\section{Singularity index of the electron gas from the dielectric function}

\subsection{Problem}

A model metal line is described as a uniform electron gas with parabolic dispersion, free-electron mass $m$, two equally occupied spin directions and a rigid neutralising background. Its electron density is an assumed parameter, $n=180\,\mathrm{nm^{-3}}$, and its temperature is zero. At time $t=0$ a photon removes an electron from a core level at the origin. The hole left behind is a fixed point charge $+e$ with infinite lifetime. The photoelectron leaves without interacting with the gas, and the photoemission matrix element is constant.

The following premises define the treatment.
\begin{enumerate}
\item The response to the hole is kept to second order in the hole potential in the logarithm of the core-hole amplitude.
\item Energy is absorbed by the electron--hole pairs of free electrons.
\item The potential that creates these pairs is screened by the static Thomas--Fermi dielectric function.
\end{enumerate}

SI units are used, with $e>0$. Time factors are $e^{-i\omega t}$, and $\omega>0$ denotes an excitation frequency.

\begin{enumerate}
\item[(a)] Show that the excitation spectrum $\beta(\omega)$ of the suddenly created hole starts as $\beta=\alpha\omega$, and express the singularity index $\alpha$ by the screened potential.
\item[(b)] Evaluate $\alpha$ in closed form and find its value for the given density.
\item[(c)] Find how $\alpha$ responds to a small change of density.
\item[(d)] Let $\beta(\omega)=\alpha\omega\,e^{-\hbar\omega/\xi}$ at all frequencies, with an assumed cutoff energy $\xi=5$ eV. Find the line shape, the fractions of its weight within 0.1 eV and within 1 eV of threshold, the mean excitation energy, and the modulus of the core-hole amplitude after 10 fs.
\end{enumerate}

\subsection{Solution of (a): the excitation spectrum}

\paragraph{Core-hole amplitude.}
Let $H_0$ be the Hamiltonian of the gas without the hole, $|0\rangle$ its ground state, and $\hbar\omega_\nu$ the energy of the excited state $|\nu\rangle$ above it. The hole adds the potential energy $V$. The amplitude
\begin{equation}
A(t)=\langle 0|e^{iH_0t/\hbar}\,e^{-i(H_0+V)t/\hbar}|0\rangle
\label{eq:amp}
\end{equation}
measures the overlap between the states evolved without and with the hole. In a periodic box of volume $\Omega$,
\begin{equation}
V=-\frac1\Omega\sum_{\mathbf q\ne0}v_q\,\rho_{\mathbf q},\qquad
v_q=\frac{e^2}{\varepsilon_0q^2},\qquad
\rho_{\mathbf q}=\sum_j e^{-i\mathbf q\cdot\mathbf r_j}.
\label{eq:V}
\end{equation}
The background removes the term $\mathbf q=0$. In the uniform ground state $\langle0|\rho_{\mathbf q}|0\rangle=0$ for $\mathbf q\ne0$, so the first-order term of $\ln A$ vanishes. The second-order term is
\begin{equation}
\ln A(t)=-\frac1{\hbar^2}\sum_\nu|\langle\nu|V|0\rangle|^2
\int_0^t\!dt_1\int_0^{t_1}\!dt_2\,e^{-i\omega_\nu(t_1-t_2)} .
\label{eq:second}
\end{equation}
The double integral equals
\begin{equation}
-\frac{it}{\omega_\nu}+\frac{1-e^{-i\omega_\nu t}}{\omega_\nu^2}.
\label{eq:double}
\end{equation}
Define the excitation spectrum, which has the unit $\mathrm{s^{-1}}$, by
\begin{equation}
\beta(\omega)=\frac1{\hbar^2}\sum_\nu|\langle\nu|V|0\rangle|^2\,\delta(\omega-\omega_\nu).
\label{eq:beta}
\end{equation}
Then
\begin{equation}
A(t)=e^{-i\Delta t/\hbar}\exp\!\int_0^\infty\!d\omega\,
\frac{\beta(\omega)}{\omega^2}\left(e^{-i\omega t}-1\right),\qquad
\Delta=-\hbar\int_0^\infty\!d\omega\,\frac{\beta(\omega)}{\omega}.
\label{eq:cumulant}
\end{equation}
The energy $\Delta$ is the second-order relaxation energy and shifts the threshold. The remaining exponential determines the line shape. If $\beta=\alpha\omega$ at low frequency, its exponent contains $\alpha\int d\omega\,(e^{-i\omega t}-1)/\omega$, which makes $\alpha$ a pure number.

\paragraph{Connection with the dielectric function.}
Each $\rho_{\mathbf q}$ changes the momentum of the gas by $-\hbar\mathbf q$. A given state $|\nu\rangle$ is therefore reached through one $\mathbf q$, and cross terms between different wave vectors vanish in Eq.~\eqref{eq:beta}. The density response $\chi(q,\omega)$ is defined by $1/\varepsilon=1+v_q\chi$. Its spectral representation at zero temperature gives, for $\omega>0$,
\begin{equation}
\operatorname{Im}\!\left[-\frac1{\varepsilon(q,\omega)}\right]
=\frac{\pi v_q}{\hbar\Omega}\sum_\nu|\langle\nu|\rho_{\mathbf q}|0\rangle|^2\,
\delta(\omega-\omega_\nu).
\label{eq:loss}
\end{equation}
Inserting this into Eq.~\eqref{eq:beta} and replacing $\Omega^{-1}\sum_{\mathbf q}$ by $\int d^3q/(2\pi)^3$ yields
\begin{equation}
\beta(\omega)=\frac1{\pi\hbar}\int\!\frac{d^3q}{(2\pi)^3}\,v_q
\operatorname{Im}\!\left[-\frac1{\varepsilon}\right]
=\frac{e^2}{2\pi^3\varepsilon_0\hbar}\int_0^\infty\!dq\,
\operatorname{Im}\!\left[-\frac1{\varepsilon(q,\omega)}\right].
\label{eq:betaloss}
\end{equation}
In the last step the factor $q^2$ of the volume element cancels the $q^{-2}$ of the Coulomb potential.

\paragraph{Absorption by electron--hole pairs.}
The loss function is $\operatorname{Im}\varepsilon/|\varepsilon|^2$. For free pairs $\operatorname{Im}\varepsilon=-v_q\operatorname{Im}\chi_0$, with
\begin{equation}
-\operatorname{Im}\chi_0(q,\omega)=2\pi\!\int\!\frac{d^3k}{(2\pi)^3}
\,(f_{\mathbf k}-f_{\mathbf k+\mathbf q})\,
\delta(\hbar\omega-E_{\mathbf k+\mathbf q}+E_{\mathbf k}).
\label{eq:chi0}
\end{equation}
Here $E_{\mathbf k}=\hbar^2k^2/2m$, and $f_{\mathbf k}$ is one inside the Fermi sphere of radius $k_F$ and zero outside. The factor 2 counts the spins. Take $\mathbf q$ along $z$ and set $a=m\omega/(\hbar q)$. The delta function fixes $k_z=a-q/2$ and supplies the factor $m/(\hbar^2q)$.

The two occupation factors then select discs in the transverse plane. Their areas are $\pi[k_F^2-(a-q/2)^2]$ and $\pi[k_F^2-(a+q/2)^2]$, with a negative value replaced by zero. When both are positive, their difference is
\begin{equation}
\pi\left[(a+q/2)^2-(a-q/2)^2\right]=2\pi aq=\frac{2\pi m\omega}{\hbar}.
\label{eq:disc}
\end{equation}
Hence, for $a+q/2<k_F$,
\begin{equation}
-\operatorname{Im}\chi_0(q,\omega)
=\frac{2\pi}{(2\pi)^3}\,\frac{m}{\hbar^2q}\,\frac{2\pi m\omega}{\hbar}
=\frac{m^2\omega}{2\pi\hbar^3q}.
\label{eq:linear}
\end{equation}
For any fixed $q$ between 0 and $2k_F$ this condition holds at sufficiently low $\omega$. For fixed $q>2k_F$ both discs vanish at sufficiently low $\omega$.

\paragraph{The index.}
Let $\varepsilon_s(q)$ be the static dielectric function and $W(q)=v_q/\varepsilon_s(q)$ the magnitude of the screened potential. With premise 3, $|\varepsilon|^2$ is replaced by $\varepsilon_s^2$, and
\begin{equation}
v_q\operatorname{Im}\!\left[-\frac1\varepsilon\right]
=W(q)^2\left[-\operatorname{Im}\chi_0(q,\omega)\right].
\label{eq:screened}
\end{equation}
The intervals of $q$ where one disc is missing lie next to $q=0$ and $q=2k_F$, and their lengths shrink to zero with $\omega$. In them the difference of the disc areas does not exceed the value in Eq.~\eqref{eq:disc}. The Thomas--Fermi potential derived below is bounded, so these intervals do not contribute to the limit of $\beta/\omega$. Equations~\eqref{eq:betaloss}, \eqref{eq:linear} and \eqref{eq:screened} give
\begin{equation}
\boxed{\;\alpha=\lim_{\omega\to0}\frac{\beta(\omega)}{\omega}
=\frac{m^2}{4\pi^4\hbar^4}\int_0^{2k_F}\!dq\,q\,W(q)^2\;}
\label{eq:alpha}
\end{equation}
In atomic units the prefactor is $1/(4\pi^4)$. In SI units $W$ has the unit $\mathrm{J\,m^3}$, the integral has the unit $\mathrm{J^2\,m^4}$, and the prefactor has the inverse unit.

\subsection{Solution of (b): Thomas--Fermi screening}

\paragraph{Screened potential.}
The density and the Fermi energy are $n=k_F^3/(3\pi^2)$ and $E_F=\hbar^2k_F^2/2m$. The density of states for both spins is therefore
\begin{equation}
D=\frac{dn}{dE_F}=\frac{mk_F}{\pi^2\hbar^2}.
\label{eq:dos}
\end{equation}
A static potential energy $U$ induces the local density change $\delta n=-DU$ in the Thomas--Fermi model. For the hole and its screening cloud, Poisson's equation reads $U_q=v_q(-1+\delta n_q)$. Writing $U_q=-W(q)$ and solving gives
\begin{equation}
W(q)=\frac{v_q}{1+v_qD}=\frac{e^2}{\varepsilon_0(q^2+\kappa^2)},\qquad
\kappa^2=\frac{e^2D}{\varepsilon_0}=\frac{4k_F}{\pi a_0},
\label{eq:TF}
\end{equation}
where $a_0=4\pi\varepsilon_0\hbar^2/(me^2)$ is the Bohr radius. The dielectric function is $\varepsilon_s=1+\kappa^2/q^2$. The induced electron number is $\delta n_{q\to0}=DW(0)=1$, so the cloud neutralises the hole.

\paragraph{Closed form.}
The integral in Eq.~\eqref{eq:alpha} is elementary:
\begin{equation}
J=\int_0^{2k_F}\!dq\,q\,W(q)^2
=\frac12\left(\frac{e^2}{\varepsilon_0}\right)^2
\left[\frac1{\kappa^2}-\frac1{\kappa^2+4k_F^2}\right].
\label{eq:J}
\end{equation}
Multiplication by the prefactor, with $e^2/\varepsilon_0=4\pi\hbar^2/(ma_0)$, gives
\begin{equation}
\alpha=\frac{2}{\pi^2a_0^2}\,
\frac{4k_F^2}{\kappa^2(\kappa^2+4k_F^2)} .
\label{eq:intermediate}
\end{equation}
Substituting $\kappa^2=4k_F/(\pi a_0)$ leads to
\begin{equation}
\boxed{\;\alpha=\frac1{2(1+\pi k_Fa_0)}\;}
\label{eq:final}
\end{equation}

\paragraph{Check by an average over the Fermi surface.}
Two points on the Fermi surface separated by the angle $\theta$ differ by $q=2k_F\sin(\theta/2)$. Hence $\tfrac12\sin\theta\,d\theta=q\,dq/(2k_F^2)$, and Eq.~\eqref{eq:alpha} becomes
\begin{equation}
\alpha=\frac{D^2}{2}\left\langle W^2\right\rangle
=\frac12\int_0^\pi\!\frac{\sin\theta\,d\theta}{2}
\left[\frac{\kappa^2}{\kappa^2+4k_F^2\sin^2(\theta/2)}\right]^2 .
\label{eq:average}
\end{equation}
The bracket is below one for $\theta>0$, so $0<\alpha<1/2$ in this model. The upper bound is approached as $k_Fa_0\to0$, in agreement with Eq.~\eqref{eq:final}.

\paragraph{Numbers.}
The assumed density gives
\begin{equation}
k_F=(3\pi^2n)^{1/3}=17.5\,\mathrm{nm^{-1}},\qquad
k_Fa_0=0.924.
\end{equation}
The screening wave number and the density of states are
\begin{equation}
\kappa=20.5\,\mathrm{nm^{-1}},\qquad
D=23.2\,\mathrm{eV^{-1}\,nm^{-3}}.
\end{equation}
The screened potential at zero wave vector is $W(0)=1/D=0.0431\,\mathrm{eV\,nm^3}$. The two factors of Eq.~\eqref{eq:alpha} are
\begin{equation}
\frac{m^2}{4\pi^4\hbar^4}=0.442\,\mathrm{eV^{-2}\,nm^{-4}},\qquad
J=0.290\,\mathrm{eV^2\,nm^4}.
\end{equation}
Their units cancel in the product, which is
\begin{equation}
\alpha=0.128.
\end{equation}
Equation~\eqref{eq:final} gives the same value directly from $k_Fa_0$.

\subsection{Solution of (c): change of density}

Since $k_F\propto n^{1/3}$, differentiation of Eq.~\eqref{eq:final} gives
\begin{equation}
\frac{d\ln\alpha}{d\ln n}
=-\frac13\,\frac{\pi k_Fa_0}{1+\pi k_Fa_0}=-0.248.
\label{eq:slope}
\end{equation}
To first order, a density increase of one per cent changes $\alpha$ by −0.248 per cent. The sign follows from Eq.~\eqref{eq:average}: the bracket depends on $\kappa^2/(4k_F^2)=1/(\pi k_Fa_0)$, which falls with density. The potential averaged over the Fermi surface then becomes smaller relative to $W(0)$.

\subsection{Solution of (d): the asymmetric line}

\paragraph{Amplitude in time.}
Let $B(t)=e^{i\Delta t/\hbar}A(t)$ be the amplitude without the threshold shift. With the spectrum $\beta=\alpha\omega e^{-\hbar\omega/\xi}$, Eq.~\eqref{eq:cumulant} gives
\begin{equation}
\frac{d\ln B}{dt}=-i\alpha\int_0^\infty\!d\omega\,
e^{-i\omega t-\hbar\omega/\xi}
=-\frac{i\alpha\,\xi/\hbar}{1+i\xi t/\hbar}.
\label{eq:derivative}
\end{equation}
Integration from $B(0)=1$ yields
\begin{equation}
B(t)=\left(1+\frac{i\xi t}{\hbar}\right)^{-\alpha},\qquad
|A(t)|=\left[1+\left(\frac{\xi t}{\hbar}\right)^2\right]^{-\alpha/2}.
\label{eq:power}
\end{equation}
For $\xi t/\hbar\gg1$ the modulus falls as $t^{-\alpha}$ and tends to zero. This is the orthogonality of the ground states without and with the hole. At $t=10$ fs the phase argument is $\xi t/\hbar=76.0$, and the modulus is $|A|=0.574$.

\paragraph{Line shape.}
Let $E\ge0$ be the energy left in the gas above the shifted threshold. The photoelectron has the kinetic energy of the threshold reduced by $E$. The distribution $P(E)$ is defined by $B(t)=\int_0^\infty dE\,P(E)e^{-iEt/\hbar}$. The gamma-function integral
\begin{equation}
\int_0^\infty\!dE\,E^{\alpha-1}e^{-E(1/\xi+it/\hbar)}
=\Gamma(\alpha)\left(\frac1\xi+\frac{it}{\hbar}\right)^{-\alpha}
\end{equation}
identifies it as
\begin{equation}
\boxed{\;P(E)=\frac{E^{\alpha-1}e^{-E/\xi}}{\Gamma(\alpha)\,\xi^\alpha}\;}
\label{eq:line}
\end{equation}
This distribution has the unit of inverse energy and unit area. For $E\ll\xi$ it follows the power law $E^{-(1-\alpha)}$. Because $0<\alpha<1$, the line diverges at threshold while its area remains finite.

The energy $E$ left in the gas is varied in the plot of $P(E)$ on logarithmic axes, with the density $n=180\,\mathrm{nm^{-3}}$ and the cutoff energy $\xi=5$ eV held fixed. Well below $\xi$ the full line shape follows the straight line of the power law. Towards higher energies it bends downwards, and at $E=\xi$ it lies below the power law by a factor $e^{-1}$.

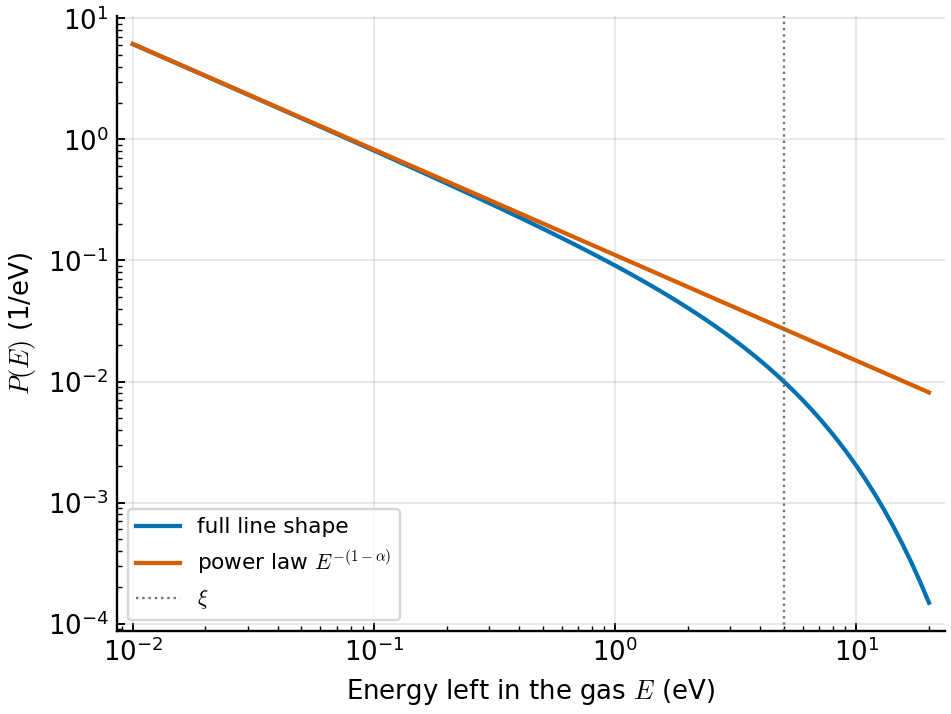

\paragraph{Weight and mean energy.}
The fraction of the line between threshold and $E_0$ is
\begin{equation}
F(E_0)=\int_0^{E_0}\!dE\,P(E)
=\frac1{\Gamma(\alpha)}\int_0^{E_0/\xi}\!dx\,x^{\alpha-1}e^{-x}.
\label{eq:fraction}
\end{equation}
For the model parameters, $F=0.643$ at $E_0=0.1$ eV and $F=0.846$ at $E_0=1$ eV. More than half of the weight therefore lies within 0.1 eV of threshold. The mean excitation energy is
\begin{equation}
\langle E\rangle=\int_0^\infty\!dE\,E\,P(E)
=\frac{\Gamma(\alpha+1)}{\Gamma(\alpha)}\,\xi=\alpha\xi=0.640\ \mathrm{eV}.
\label{eq:mean}
\end{equation}
The same mean follows from the excitation spectrum as $\int_0^\infty d\omega\,\hbar\omega\,\beta(\omega)/\omega^2=\alpha\xi$.

\subsection{Results}

\begin{enumerate}
\item[(a)] The spectrum starts linearly, with $\alpha$ given by Eq.~\eqref{eq:alpha}.
\item[(b)] Thomas--Fermi screening gives $\alpha=1/[2(1+\pi k_Fa_0)]=0.128$ for the model metal.
\item[(c)] The logarithmic density derivative of $\alpha$ is −0.248.
\item[(d)] The line is the distribution in Eq.~\eqref{eq:line}. Its weight fractions are 0.643 within 0.1 eV and 0.846 within 1 eV of threshold. Its mean excitation energy is 0.640 eV, and the amplitude has modulus 0.574 after 10 fs.
\end{enumerate}